## Chlorine site density from the etch depth of GaN

**Problem.** Each etch cycle exposes GaN to chlorine atoms and then removes the chlorinated layer. Two runs of 100 cycles differ in the exposure time per cycle. These data were made for the exercise and rounded:

| Exposure per cycle | Total depth |
|---|---|
| $t_1=$ 2.0 s | $D_1=$ 5.5 nm |
| $2t_1=$ 4.0 s | $D_2=$ 7.6 nm |

The depths have independent errors of standard uncertainty $s=$ 0.1 nm. The Ga number density is assumed to be $n=$ 4.4 × 10²² cm⁻³. Infer the coverage $\theta_1$ after $t_1$, the adsorption rate constant $k$ and the areal density $N$ of chlorine sites, with their uncertainties.

**Premises.** Each site holds at most one Cl atom. Every exposure starts with all sites empty, and chlorine adsorbs without desorption at the rate $\dot\theta=k(1-\theta)$, with the same $k$ and $N$ in both runs. All adsorbed chlorine leaves as GaCl₃, nitrogen leaves as N₂, and no other removal occurs.

### Solution

**1. Depth per cycle.** The overall balance is

$$\mathrm{GaN}+3\,\mathrm{Cl(ads)}\rightarrow\mathrm{GaCl_3}+\tfrac12\,\mathrm{N_2}.$$

Per unit area, $\theta N$ chlorine atoms remove $\theta N/3$ Ga atoms. A layer of thickness $d$ contains $nd$ Ga atoms per unit area, so

$$d=\frac{\theta N}{3n}.$$

**2. Coverage and rate constant.** With $\theta(0)=0$, the rate law gives $\theta(t)=1-e^{-kt}$. Let $M$ be the number of cycles and $q=e^{-kt_1}$. Then

$$\frac{D_2}{D_1}=\frac{1-q^2}{1-q}=1+q,$$

$$\theta_1=1-q=2-\frac{D_2}{D_1},\qquad k=-\frac{\ln(1-\theta_1)}{t_1}.$$

The data satisfy $D_1<D_2<2D_1$, so $0<q<1$ and $k$ is positive. They give $\theta_1=$ 0.62 and $k=$ 0.48 s⁻¹.

**3. Site density.** From $D_1=M\theta_1N/(3n)$,

$$N=\frac{3nD_1}{M\theta_1}=\frac{3n}{M}\,\frac{D_1^2}{2D_1-D_2}.$$

Hence $N=$ 1.17 × 10¹⁵ cm⁻².

**4. Propagation of errors.** Take $M$, $t_1$ and $n$ as exact and expand to first order in the depth errors. For the coverage,

$$\frac{\partial\theta_1}{\partial D_1}=\frac{D_2}{D_1^2},\qquad \frac{\partial\theta_1}{\partial D_2}=-\frac1{D_1}.$$

Adding the independent contributions in quadrature gives

$$\sigma_\theta=\frac{s}{D_1}\sqrt{1+\left(\frac{D_2}{D_1}\right)^2},\qquad \sigma_k=\frac{\sigma_\theta}{t_1(1-\theta_1)}.$$

For the site density, $D_1$ enters both directly and through $\theta_1$. Differentiating the last form of $N$ gives

$$\frac{\partial\ln N}{\partial D_1}=-\frac{2q}{D_1\theta_1},\qquad \frac{\partial\ln N}{\partial D_2}=\frac1{D_1\theta_1},$$

$$\frac{\sigma_N}{N}=\frac{s}{D_1\theta_1}\sqrt{1+4(1-\theta_1)^2}.$$

At fixed $s/D_1$, this relative uncertainty grows as $\theta_1$ falls.

Which coverage $\theta_1$ after the shorter exposure would fix $N$ and $k$ best? The plot shows both relative uncertainties against $\theta_1$, with $s/D_1$ held at 1.8 %. A higher coverage keeps improving $N$, but $k$ is determined best near $\theta_1=$ 0.7, and its uncertainty rises again towards saturation.

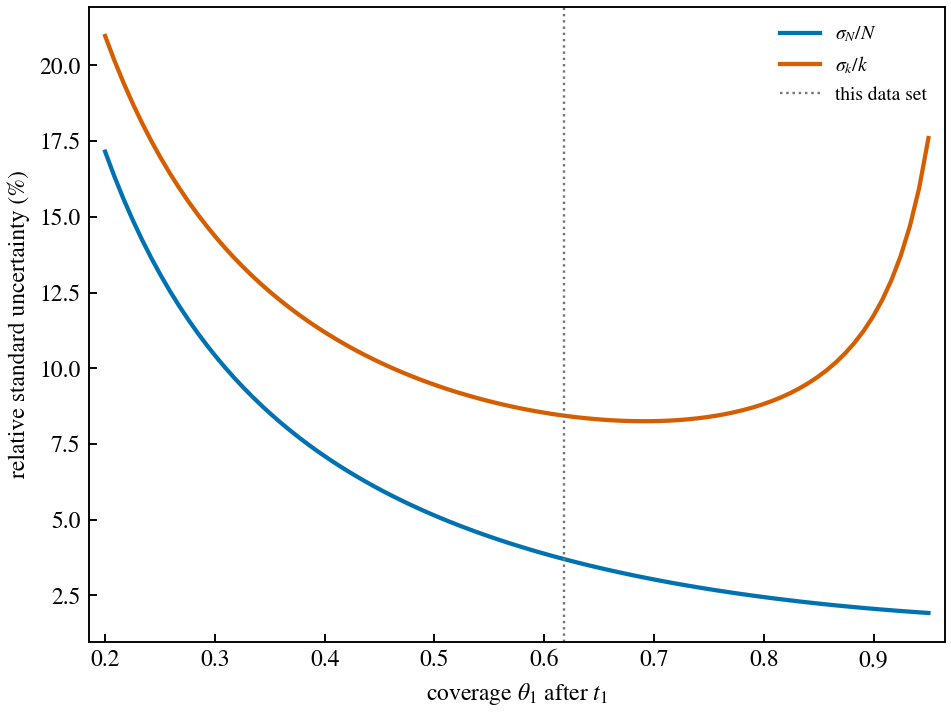

**Answer**

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $\theta_1$ | 0.62 | 0.03 |
| $k$ (s⁻¹) | 0.48 | 0.04 |
| $N$ (cm⁻²) | 1.17 × 10¹⁵ | 4.3 × 10¹³ |

The value of $N$ belongs to the model with the assumed $n$. Since $N\propto n$, a relative error in $n$ passes unchanged into $N$, while $\theta_1$ and $k$ do not depend on $n$.